\section*{Baseband noise floor of a chopped amplifier with flicker noise}

An amplifier has the input noise density $S_0(1+f_k/|f|)$, where $S_0$ is the white level and $f_k$ the flicker corner. Ideal square-wave chopping at $f_{ch}$ turns its density at zero frequency into
\begin{equation}
S_{out}(0)=S_0\left[1+C\,\frac{f_k}{f_{ch}}\right],\qquad C=\frac{7\zeta(3)}{\pi^2},
\label{eq:floor}
\end{equation}
with $C=$ 0.8526. A single source that jumps between two voltages, added to white noise, can be matched to this floor at a chosen chopping frequency. A suitable set of such sources reproduces it at every chopping frequency.

\subsection*{Circuit and conventions}

The signal comes from a model silicon piezoresistive pressure bridge. The chopping wave $m(t)$ is $+1$ during the first half of each period $T=1/f_{ch}$ and $-1$ during the second half. The bridge voltage is multiplied by $m$ before the amplifier and by the same $m$ after it. Since $m^2=1$, the signal returns unchanged. The amplifier noise $v(t)$ enters between the two multipliers, so it is multiplied once and leaves as $m(t)v(t)$.

The switches are instantaneous, the amplifier has unlimited bandwidth, and its gain is divided out. The noise has zero mean and is independent of the chopping phase, over which we average uniformly. Densities are two-sided:
\begin{equation}
S(f)=\int_{-\infty}^{\infty}R(t)\,e^{-i2\pi ft}\,dt,\qquad R(t)=\langle v(s+t)v(s)\rangle .
\end{equation}
The one-sided density is twice $S(f)$ for $f>0$.

For a delay $0\le t\le T/2$, the values $m(s)$ and $m(s+t)$ have opposite signs during a time $t$ at each of the two edges per period. Their averaged product is therefore
\begin{equation}
\rho(t)=1-\frac{4t}{T}\quad(0\le t\le T/2),\qquad \rho(t+T/2)=-\rho(t),
\label{eq:rho}
\end{equation}
and $\rho(-t)=\rho(t)$. The output has the correlation function $R(t)\rho(t)$. White noise has $R(t)=S_0\,\delta(t)$, and $\rho(0)=1$, so chopping leaves its density at $S_0$.

\subsection*{The smallest model: one two-level source}

Let $v$ take the values $+a$ and $-a$ and switch at the rate $w$ in either direction. Each switch reverses the sign of $v$, so $dR/dt=-2wR$ for $t>0$. With $\tau=1/(2w)$,
\begin{equation}
R(t)=a^2e^{-|t|/\tau},\qquad L(f)=\frac{2a^2\tau}{1+(2\pi f\tau)^2},
\label{eq:lor}
\end{equation}
where $L$ is the density before chopping. After chopping, the density at zero frequency is $2a^2\int_0^\infty e^{-t/\tau}\rho(t)\,dt$. By \eqref{eq:rho}, each further half period repeats the first one with the factor $-e^{-T/(2\tau)}$. The geometric series gives
\begin{equation}
L_{out}(0)=\frac{2a^2}{1+e^{-T/(2\tau)}}\int_0^{T/2}e^{-t/\tau}\left(1-\frac{4t}{T}\right)dt .
\end{equation}
With $g=e^{-T/(2\tau)}$ the integral equals $\tau(1+g)-(4\tau^2/T)(1-g)$. Division by $1+g$ turns $(1-g)/(1+g)$ into a hyperbolic tangent:
\begin{equation}
L_{out}(0)=2a^2\tau\left[1-\frac{\tanh y}{y}\right],\qquad y=\frac{T}{4\tau}.
\label{eq:closed}
\end{equation}
This is the complete solution of the model at zero frequency.

\subsection*{The same answer as a sum over harmonics}

The Fourier coefficients of $m$ are $c_n=2/(i\pi n)$ for odd $n$ and zero for even $n$. Hence
\begin{equation}
S_{out}(f)=\sum_{n\ \mathrm{odd}}\frac{4}{\pi^2n^2}\,S(f-nf_{ch}),
\label{eq:fold}
\end{equation}
where $n$ runs over positive and negative odd integers. Chopping moves noise from the odd harmonics down to baseband. There is no $n=0$ term, so the input noise at zero frequency does not reach the output at zero frequency.

A useful measure is the chopped density divided by the input density at $f_{ch}$. For one source, with $x=2\pi f_{ch}\tau=\pi/(2y)$, equations \eqref{eq:closed} and \eqref{eq:fold} give two forms of this ratio:
\begin{equation}
q=\frac{L_{out}(0)}{L(f_{ch})}
=\left[1-\frac{\tanh y}{y}\right]\left[1+\frac{\pi^2}{4y^2}\right]
=\sum_{n=1,3,5,\dots}\frac{8}{\pi^2n^2}\,\frac{1+x^2}{1+n^2x^2}.
\label{eq:q}
\end{equation}
The term $n=1$ is constant, and every other term falls as $x$ grows. So $q$ falls steadily with $\tau$. It starts from $1$ for $\tau\to0$ and tends to $(8/\pi^2)\sum n^{-4}=\pi^2/12=$ 0.8225 for $\tau\to\infty$.

The table takes $f_{ch}=$ 20 kHz and three assumed values of $\tau/T$.

\begin{center}
\begin{tabular}{cccc}
$\tau/T$ & $\tau$ ($\mu$s) & $L_{out}(0)/L(0)$ & $q=L_{out}(0)/L(f_{ch})$\\
\hline
0.02 & 1 & 0.920 & 0.9345\\
0.2 & 10 & 0.321 & 0.8289\\
2 & 100 & 0.00518 & 0.8225
\end{tabular}
\end{center}

The third column shows how strongly chopping suppresses a slow source relative to its own density at zero frequency. The last column stays between the two limits of $q$.

\subsection*{The general statement for flicker noise}

Insert $S(f)=S_0(1+f_k/|f|)$ into \eqref{eq:fold} at $f=0$. The white part gives $S_0$, because $\sum 4/(\pi^2n^2)=1$ over all odd $n$. The flicker part gives
\begin{equation}
S_0\frac{f_k}{f_{ch}}\,\frac{8}{\pi^2}\sum_{n=1,3,5,\dots}\frac{1}{n^3}
=S_0\frac{f_k}{f_{ch}}\,\frac{8}{\pi^2}\cdot\frac{7}{8}\zeta(3).
\end{equation}
The factor $7/8$ arises because the even integers contribute $\zeta(3)/8$ to $\zeta(3)$. This proves \eqref{eq:floor}. For flicker noise the ratio of chopped excess to input excess at $f_{ch}$ is thus $C$.

The floor is continuous at $f=0$. For $|f|<f_{ch}$, pair the terms $n$ and $-n$. The constant $C$ is then replaced by
\begin{equation}
C(f)=\frac{8}{\pi^2}\sum_{n=1,3,5,\dots}\frac{1}{n\,(n^2-f^2/f_{ch}^2)},\qquad
C\le C(f)\le\frac{C}{1-f^2/f_{ch}^2}.
\label{eq:near}
\end{equation}
The upper bound holds because $n^2/(n^2-f^2/f_{ch}^2)$ is largest at $n=1$.

\subsection*{One source that gives exactly the flicker floor}

The value $C$ lies between $\pi^2/12$ and $1$. Since $q$ is continuous and falls steadily with $\tau$, exactly one time $\tau_*$ satisfies $q=C$. The amplitude follows from requiring that the source have the flicker density at the chopping frequency:
\begin{equation}
L(f_{ch})=S_0\frac{f_k}{f_{ch}},\qquad
a^2=S_0\frac{f_k}{f_{ch}}\,\frac{1+(2\pi f_{ch}\tau_*)^2}{2\tau_*}.
\label{eq:match}
\end{equation}
Let the source be independent of the white noise, so that densities add. The chopped model then has the density $S_0+qL(f_{ch})=S_0(1+Cf_k/f_{ch})$, which is \eqref{eq:floor}.

For numbers, assume an amplifier with $S_0=$ 50 nV$^2$/Hz and $f_k=$ 5 kHz. The white level corresponds to a one-sided density of 10 nV/$\sqrt{\mathrm{Hz}}$. At $f_{ch}=$ 20 kHz the matching conditions give
\begin{itemize}
\item $y_*=T/(4\tau_*)=$ 3.07 and $\tau_*=$ 4.07 $\mu$s;
\item $a=$ 1390 nV;
\item $S_{out}(0)/S_0=$ 1.213 from the two-level model;
\item $S_{out}(0)/S_0=$ 1.213 from the general formula.
\end{itemize}

The match does not hold at every chopping frequency. Keep $\tau_*$ and $a$ fixed and double $f_{ch}$. The excess $S_{out}(0)/S_0-1$ becomes 0.128 in the two-level model, but 0.107 for flicker noise. A source with one switching time has one time scale, whereas $1/|f|$ has none.

Matching one source to the flicker floor at 20 kHz fixes $\tau_*=$ 4.07 $\mu$s and $a=$ 1390 nV, and the figure shows the excess $S_{out}(0)/S_0-1$ when these values are kept and only $f_{ch}$ varies, with $S_0=$ 50 nV$^2$/Hz and $f_k=$ 5 kHz. The curves cross at the matching frequency and once more at a higher one. Between the crossings the single source leaves more noise than the flicker law, and outside them it leaves less.

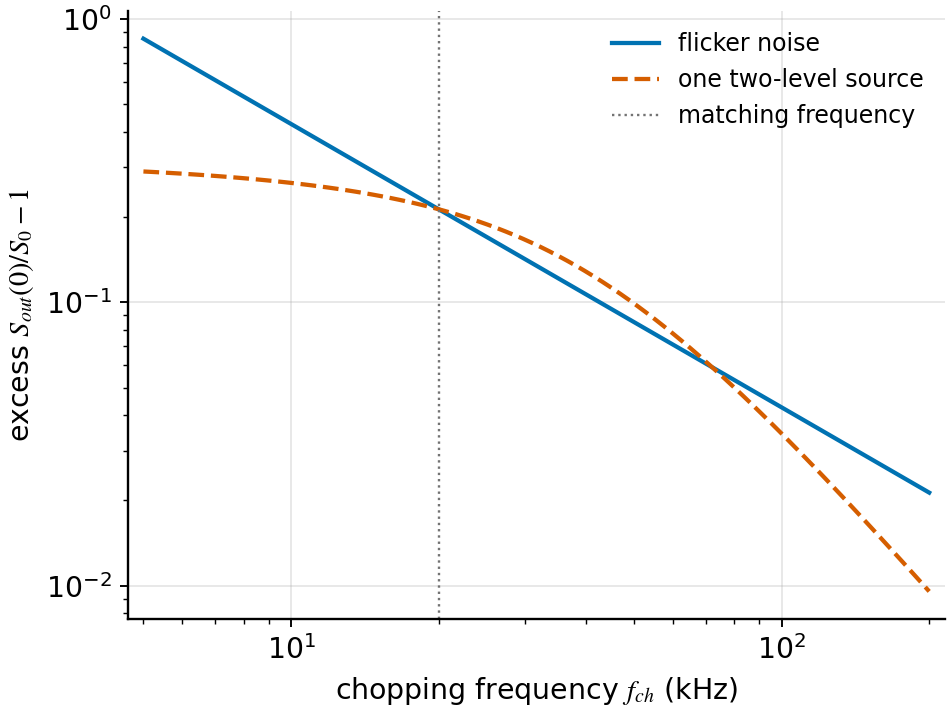

\subsection*{From one source to the full flicker law}

To match at every chopping frequency, add independent two-level sources whose times are spread evenly in $\ln\tau$. Let the summed $a^2$ in the interval $d\ln\tau$ be $\kappa\,d\tau/\tau$. For a finite range of $\tau$ the total variance is finite. As the range grows to $0<\tau<\infty$, the density at fixed $f\ne0$ tends to
\begin{equation}
\int_0^\infty\frac{2\kappa\,d\tau}{1+(2\pi f\tau)^2}=\frac{\kappa}{2|f|}.
\end{equation}
The choice $\kappa=2f_kS_0$ makes this the flicker term $S_0f_k/|f|$. Now apply the solved model \eqref{eq:closed} to each source and use $\tau=T/(4y)$:
\begin{equation}
\int_0^\infty 2\kappa\left[1-\frac{\tanh y}{y}\right]d\tau
=S_0\frac{f_k}{f_{ch}}\int_0^\infty\frac{y-\tanh y}{y^3}\,dy .
\label{eq:J}
\end{equation}
The partial fractions of $\tanh y$ give
\begin{equation}
\frac{y-\tanh y}{y^3}=\sum_{n=1,3,5,\dots}\frac{8}{\pi^2n^2}\,\frac{1}{y^2+n^2\pi^2/4}.
\end{equation}
Each fraction $1/(y^2+n^2\pi^2/4)$ integrates to $1/n$. The last integral in \eqref{eq:J} is therefore $(8/\pi^2)\sum n^{-3}=C$, in agreement with \eqref{eq:floor}.

This also explains the value of $C$. The chopped excess of a set of independent sources is the sum of $q\,L(f_{ch})$ over the sources. Its ratio to the input excess at $f_{ch}$ is the average of $q$ with weights $L(f_{ch})$. Every such set thus has a ratio between $\pi^2/12$ and $1$, and the even spread in $\ln\tau$ gives $C$.

\subsection*{What it means for the pressure reading}

Assume a bridge response of 300 nV/Pa. Dividing the one-sided voltage density by this response gives the amplifier's contribution to the pressure noise. With chopping, the density at zero frequency is 36.7 mPa/$\sqrt{\mathrm{Hz}}$. Without chopping, the same amplifier gives 238 mPa/$\sqrt{\mathrm{Hz}}$ at 100 Hz.

The comparison at 100 Hz is fair: by \eqref{eq:near}, the flicker part of the chopped density there exceeds its value at zero frequency by at most 25.0 parts per million. With the assumed corner, the flicker part adds 21.3\,\% to the white noise power density at zero frequency. Doubling $f_{ch}$ halves that addition and leaves the white level $S_0$ unchanged.